# Anisotropic photoelastic response of a (100) silicon wafer

## Question

A (100) wafer carries residual in-plane shear near a support contact. Light crosses it at normal incidence. The in-plane principal stresses differ by $S$, and the first principal direction makes the angle $\theta$ with [100]. Find the birefringence and the directions of the optical axes by two different methods. Apply the result to a shear of 2 MPa.

## Conventions

Silicon is represented by a transparent, non-magnetic cubic crystal of class $m\bar3m$ without optical activity.

- **Axes.** $x\parallel[100]$, $y\parallel[010]$, and $z\parallel[001]$ is the wafer normal and the direction of the light. Angles are counted from $x$ towards $y$.
- **Stress.** Tension is positive. The in-plane principal stresses are labelled so that $\sigma_1>\sigma_2$, hence $S=\sigma_1-\sigma_2>0$, and $\theta$ is the direction of $\sigma_1$. The components $\sigma_{13}$ and $\sigma_{23}$ vanish.
- **Optics.** The unstressed refractive index is $n$. The relative permittivity tensor is $\varepsilon$, and $B=\varepsilon^{-1}$ is the relative impermeability.
- **Piezo-optic coefficients.** Stress changes $B$ linearly:

$$\Delta B_{11}=\pi_{11}\sigma_{11}+\pi_{12}(\sigma_{22}+\sigma_{33}),\qquad \Delta B_{22}=\pi_{11}\sigma_{22}+\pi_{12}(\sigma_{11}+\sigma_{33}),\qquad \Delta B_{12}=\pi_{44}\sigma_{12}.$$

Here $\sigma_{12}$ is the tensor component, without an added factor of 2.

- **Optical axes.** These are the two orthogonal linear polarisations that travel along $z$ unchanged. The angle $\phi$ denotes the slow one, which has the larger index.

The abbreviations are

$$a=\pi_{11}-\pi_{12},\qquad b=\pi_{44},\qquad \rho=\sqrt{a^2\cos^2 2\theta+b^2\sin^2 2\theta},$$

with $\rho>0$. All optical changes are taken to first order in stress.

**Result to be shown:**

$$|\Delta n|=\frac{n^3|S|}{2}\sqrt{(\pi_{11}-\pi_{12})^2\cos^2 2\theta+\pi_{44}^2\sin^2 2\theta},$$

$$\cos2\phi=-\frac{a\cos2\theta}{\rho},\qquad \sin2\phi=-\frac{b\sin2\theta}{\rho}.$$

Where $a\cos2\theta\neq0$, division gives

$$\tan2\phi=\frac{\pi_{44}}{\pi_{11}-\pi_{12}}\tan2\theta .$$

The tangent fixes the pair of axes. The cosine and sine also tell which of the two is slow. If the labels of the principal stresses are exchanged, $S$ changes sign and $\theta$ grows by $\pi/2$. The birefringence is unchanged, which is why $|S|$ stands in its formula.

## First derivation: impermeability tensor and stationary values

**A1. Which part of $B$ matters.** For a plane wave with wave vector $\mathbf k=k\hat{\mathbf z}$ and frequency $\omega$, Maxwell's equations give

$$\mathbf k\times(\mathbf k\times\mathbf E)=-\omega^2\mu_0\mathbf D .$$

The left side equals $-k^2\mathbf E_\perp$, where $\perp$ marks the components normal to $z$. Hence $D_z=0$ and $k^2\mathbf E_\perp=\omega^2\mu_0\mathbf D_\perp$. With $\mathbf E=B\mathbf D/\varepsilon_0$ and the wave's index $N=ck/\omega$, this becomes

$$B_\perp\mathbf D_\perp=\frac{1}{N^2}\mathbf D_\perp .$$

The two indices follow from the eigenvalues of the $2\times2$ block $B_\perp$, and the optical axes are its eigenvectors.

**A2. Stress in the cube axes.** The principal directions are $\mathbf e_1=(\cos\theta,\sin\theta)$ and $\mathbf e_2=(-\sin\theta,\cos\theta)$. From $\sigma_\perp=\sigma_1\mathbf e_1\mathbf e_1^{T}+\sigma_2\mathbf e_2\mathbf e_2^{T}$ one reads

$$\sigma_{11}=\sigma_1\cos^2\theta+\sigma_2\sin^2\theta,\qquad \sigma_{22}=\sigma_1\sin^2\theta+\sigma_2\cos^2\theta,$$

$$\sigma_{12}=(\sigma_1-\sigma_2)\sin\theta\cos\theta .$$

Therefore

$$\sigma_{11}-\sigma_{22}=S\cos2\theta,\qquad \sigma_{12}=\frac S2\sin2\theta .$$

**A3. Change of the impermeability.** In the difference of the diagonal elements, $\sigma_{33}$ cancels:

$$B_{11}-B_{22}=(\pi_{11}-\pi_{12})(\sigma_{11}-\sigma_{22})=aS\cos2\theta,$$

$$2B_{12}=2\pi_{44}\sigma_{12}=bS\sin2\theta .$$

**A4. Stationary values.** Let $\mathbf e(\psi)=(\cos\psi,\sin\psi)$ and $\bar B=(B_{11}+B_{22})/2$. The quadratic form of the block is

$$\mathbf e^TB_\perp\mathbf e=\bar B+\frac12\left[(B_{11}-B_{22})\cos2\psi+2B_{12}\sin2\psi\right]$$

$$=\bar B+\frac S2\left[a\cos2\theta\cos2\psi+b\sin2\theta\sin2\psi\right].$$

Define $\phi$ by $\cos2\phi=-a\cos2\theta/\rho$ and $\sin2\phi=-b\sin2\theta/\rho$. The squares of these two expressions add up to 1, so the definition is consistent. Then

$$\mathbf e^TB_\perp\mathbf e=\bar B-\frac{S\rho}{2}\cos(2\psi-2\phi).$$

For a real symmetric matrix, the stationary values of this form over unit vectors are the eigenvalues, and the vectors at which they occur are the eigenvectors. The minimum $\bar B-S\rho/2$ lies at $\psi=\phi$, and the maximum $\bar B+S\rho/2$ lies at $\psi=\phi+\pi/2$. Since $N=B^{-1/2}$ falls as $B$ rises, $\phi$ is the slow direction.

**A5. From impermeability to index.** At the unstressed value $B=1/n^2$,

$$\frac{dN}{dB}=-\frac12B^{-3/2}=-\frac{n^3}{2}.$$

The eigenvalues differ by $S\rho$, so to first order

$$|\Delta n|=\frac{n^3}{2}S\rho .$$

This is the stated birefringence, and A4 has given the stated directions.

## Second derivation: symmetric loads and propagation of the field

This route finds the optical response from the mirror planes of two simple loads. It then follows the electric field through the wafer.

**B1. Splitting the load.** Let

$$I=\begin{pmatrix}1&0\\0&1\end{pmatrix},\qquad Z=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad X=\begin{pmatrix}0&1\\1&0\end{pmatrix}.$$

The in-plane stress is the sum

$$\sigma_\perp=\frac{\sigma_1+\sigma_2}{2}I+\frac{S\cos2\theta}{2}Z+\frac{S\sin2\theta}{2}X .$$

The first term, together with any $\sigma_{33}$, keeps the fourfold axis along $z$. It changes the transverse permittivity by a multiple of $I$ and gives no birefringence.

**B2. Load along the cube axes.** The second term has principal directions [100] and [010] and principal stress difference $S_Z=S\cos2\theta$. The mirror planes (100) and (010) survive, so the permittivity is diagonal in $x,y$. The definitions of the coefficients give $B_{100}-B_{010}=aS_Z$. From $\varepsilon=1/B$ at $B=1/n^2$ comes $d\varepsilon/dB=-n^4$, and thus

$$\varepsilon_{100}-\varepsilon_{010}=-n^4aS\cos2\theta .$$

**B3. Load along the face diagonals.** The third term has principal directions $[110]$ and $[1\bar10]$ and principal stress difference $S_X=S\sin2\theta$. The mirror planes $(110)$ and $(1\bar10)$ survive, so the permittivity is diagonal along these two directions. In the cube axes this load is $\sigma_{12}=S_X/2$. The impermeabilities along the diagonals therefore differ by $2\Delta B_{12}=bS_X$, and

$$\varepsilon_{110}-\varepsilon_{1\bar10}=-n^4bS\sin2\theta .$$

**B4. Superposition.** To first order the responses add. A difference $\delta$ between $x$ and $y$ contributes $(\delta/2)Z$, and a difference $\delta$ between the diagonals contributes $(\delta/2)X$. With a mean value $\bar\varepsilon$,

$$\varepsilon_\perp=\bar\varepsilon I-\frac{n^4S}{2}\left(a\cos2\theta\,Z+b\sin2\theta\,X\right).$$

Define the matrix

$$U=\cos2\phi\,Z+\sin2\phi\,X,\qquad \cos2\phi=-\frac{a\cos2\theta}{\rho},\quad \sin2\phi=-\frac{b\sin2\theta}{\rho}.$$

Then $\varepsilon_\perp=\bar\varepsilon I+\tfrac12n^4S\rho\,U$.

**B5. Wave equation.** The crystal and the load share the mirror plane (001), so $\varepsilon_{13}=\varepsilon_{23}=0$. For a field that depends on $z$ alone, the $z$ component of $\nabla\times\nabla\times\mathbf E=k_0^2\varepsilon\mathbf E$ gives $E_z=0$. The transverse components obey

$$\frac{d^2\mathbf E_\perp}{dz^2}=-k_0^2\varepsilon_\perp\mathbf E_\perp,\qquad k_0=\frac{2\pi}{\lambda},$$

where $\lambda$ is the vacuum wavelength. With the time factor $e^{-i\omega t}$, the forward wave is

$$\mathbf E_\perp(z)=e^{ik_0\mathcal Nz}\mathbf E_\perp(0),\qquad \mathcal N^2=\varepsilon_\perp .$$

To first order the positive root is

$$\mathcal N=\bar nI+\frac{\Delta}{2}U,\qquad \Delta=\frac{n^3S\rho}{2},$$

with $\bar n=\sqrt{\bar\varepsilon}$. Squaring confirms it, because the term linear in $U$ is $n\Delta\,U=\tfrac12n^4S\rho\,U$.

**B6. Field after thickness $d$.** Since $Z^2=X^2=I$ and $ZX+XZ=0$, one has $U^2=I$. The exponential series then splits into even and odd powers:

$$\mathbf E_\perp(d)=e^{ik_0\bar nd}\left[\cos\frac\Gamma2\,I+i\sin\frac\Gamma2\,U\right]\mathbf E_\perp(0),\qquad \Gamma=k_0d\,\Delta .$$

**B7. Reading the result.** Multiplication gives $U\mathbf e(\psi)=\mathbf e(2\phi-\psi)$. Hence

$$U\mathbf e(\phi)=\mathbf e(\phi),\qquad U\mathbf e(\phi+\pi/2)=-\mathbf e(\phi+\pi/2).$$

These two polarisations keep their form and acquire the phases $k_0\bar nd+\Gamma/2$ and $k_0\bar nd-\Gamma/2$. Their phase difference $\Gamma=k_0d|\Delta n|$ means

$$|\Delta n|=\Delta=\frac{n^3S\rho}{2}.$$

The larger phase belongs to $\phi$, which is again the slow direction. Both parts of the result are recovered.

**B8. Crossed polarisers.** Let the incoming field be along $\mathbf e(\psi)$ and the analyser along $\mathbf e(\psi+\pi/2)$. The analyser removes the part proportional to $I$. Without surface reflections, the selected fraction of the intensity is

$$T=\sin^2\frac\Gamma2\,\sin^2(2\phi-2\psi).$$

For $\sin(\Gamma/2)\neq0$, extinction occurs when the polariser lies along an optical axis.

## When the optical and stress axes coincide

The difference formula for the sine gives

$$\sin(2\phi-2\theta)=\frac{(a-b)\sin2\theta\cos2\theta}{\rho}.$$

The two pairs of axes coincide when this vanishes. For $a\neq b$ this requires principal stresses along ⟨100⟩ or ⟨110⟩. For $a=b$ the axes coincide at every $\theta$, and $\rho=|a|$ no longer depends on direction.

Let $r=b/a$ be positive, and let $t=\tan2\theta$ be positive as well. The angle between an optical axis and the nearest stress axis, called $\beta$, satisfies

$$\tan2\beta=\frac{|1-r|\,t}{1+rt^2}.$$

The right side is largest at $t=1/\sqrt r$, where it equals $|1-r|/(2\sqrt r)$. Consequently

$$\sin2\beta_{\max}=\frac{|1-r|}{1+r}.$$

## Application to the support contact

The stated shear is the maximum in-plane shear stress $\tau=$ 2 MPa. It is taken as pure shear, $\sigma_1=\tau$ and $\sigma_2=-\tau$, with $\sigma_{33}=0$. Hence $S=2\tau=$ 4 MPa. Inserting $\tau$ in place of $S$ would halve the birefringence.

The given angle is $\theta=$ 30°, the wafer thickness is $d=$ 0.775 mm and the vacuum wavelength is $\lambda=$ 1300 nm. The optical constants are assumed model parameters:

| Assumed parameter | Value |
|---|---|
| $n$ | 3.5 |
| $\pi_{11}$ | -7 × 10⁻¹³ Pa$^{-1}$ |
| $\pi_{12}$ | 3 × 10⁻¹³ Pa$^{-1}$ |
| $\pi_{44}$ | -6 × 10⁻¹³ Pa$^{-1}$ |

The numbers below are therefore those of the model.

**Birefringence and axes.** The formulas give $|\Delta n|=$ 6.18 × 10⁻⁵ and a slow axis at $\phi=$ 23.1° from [100]. The slow axis is turned by 6.95° from the direction of $\sigma_1$, towards [100]. The largest such angle for these coefficients is $\beta_{\max}=$ 7.24°.

The angle $\theta-\phi$ changes sign at [110], so the slow axis is turned from $\sigma_1$ towards [100] below $\theta=45°$ and towards [010] above it. The curve shows this angle against $\theta$ for the assumed piezo-optic coefficients, whose ratio is fixed at $r=b/a=$ 0.6. Its maximum lies at $\theta=$ 26.1°, close to the marked direction of the support contact.

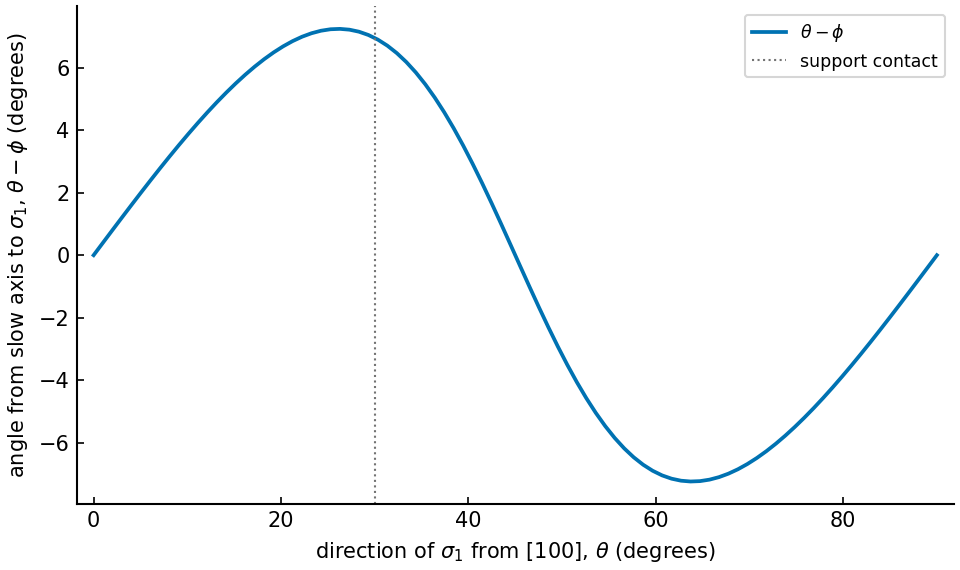

The same $S$ in different directions gives:

| Direction of $\sigma_1$ | $\lvert\Delta n\rvert$ |
|---|---|
| [100] | 8.57 × 10⁻⁵ |
| 30° from [100] | 6.18 × 10⁻⁵ |
| [110] | 5.14 × 10⁻⁵ |

**Retardance.** The phase difference is $\Gamma=2\pi d|\Delta n|/\lambda=$ 0.232 rad. With the polariser along $\sigma_1$, the crossed analyser selects the fraction $T=$ 7.70 × 10⁻⁴ of the intensity. The stress axis is thus not a position of extinction.

**Recovering the stress.** For $a$ and $b$ both non-zero, the direction formulas can be written as

$$S\cos2\theta=-\frac{2|\Delta n|}{n^3}\frac{\cos2\phi}{a},\qquad S\sin2\theta=-\frac{2|\Delta n|}{n^3}\frac{\sin2\phi}{b}.$$

Squaring and adding yields

$$S=\frac{2|\Delta n|}{n^3}\sqrt{\frac{\cos^22\phi}{a^2}+\frac{\sin^22\phi}{b^2}} .$$

With the values above this returns $S=$ 4 MPa, so $\tau=S/2=$ 2 MPa. An evaluation that sets $b=a$ would give $S=2|\Delta n|/(n^3|a|)=$ 2.88 MPa, which is too small.

## What each route assumes

**Both routes** assume a cubic crystal of class $m\bar3m$, a real index, no optical activity, a linear piezo-optic law and first order in stress. Light travels along [001], and the stress is uniform across the region considered.

**The first route** assumes a plane wave and uses the tensor form of the piezo-optic law. Its steps need no thickness, since they yield indices directly. They also remain valid if $\sigma_{13}$ or $\sigma_{23}$ is present: these components change $B_{13}$ and $B_{23}$, which do not enter $B_\perp$. In that case $\sigma_1$ and $\sigma_2$ mean the principal values of the in-plane block of the stress.

**The second route** assumes that responses to separate loads add, and it uses mirror symmetry to fix the axes of each load. It needs $\sigma_{13}=\sigma_{23}=0$ to obtain $E_z=0$ from the (001) mirror plane. It follows the forward wave alone and takes the stress as uniform through the thickness $d$. Because $\mathcal N$ stands in an exponent, its neglected second-order part multiplied by $k_0d$ must be small compared with 1.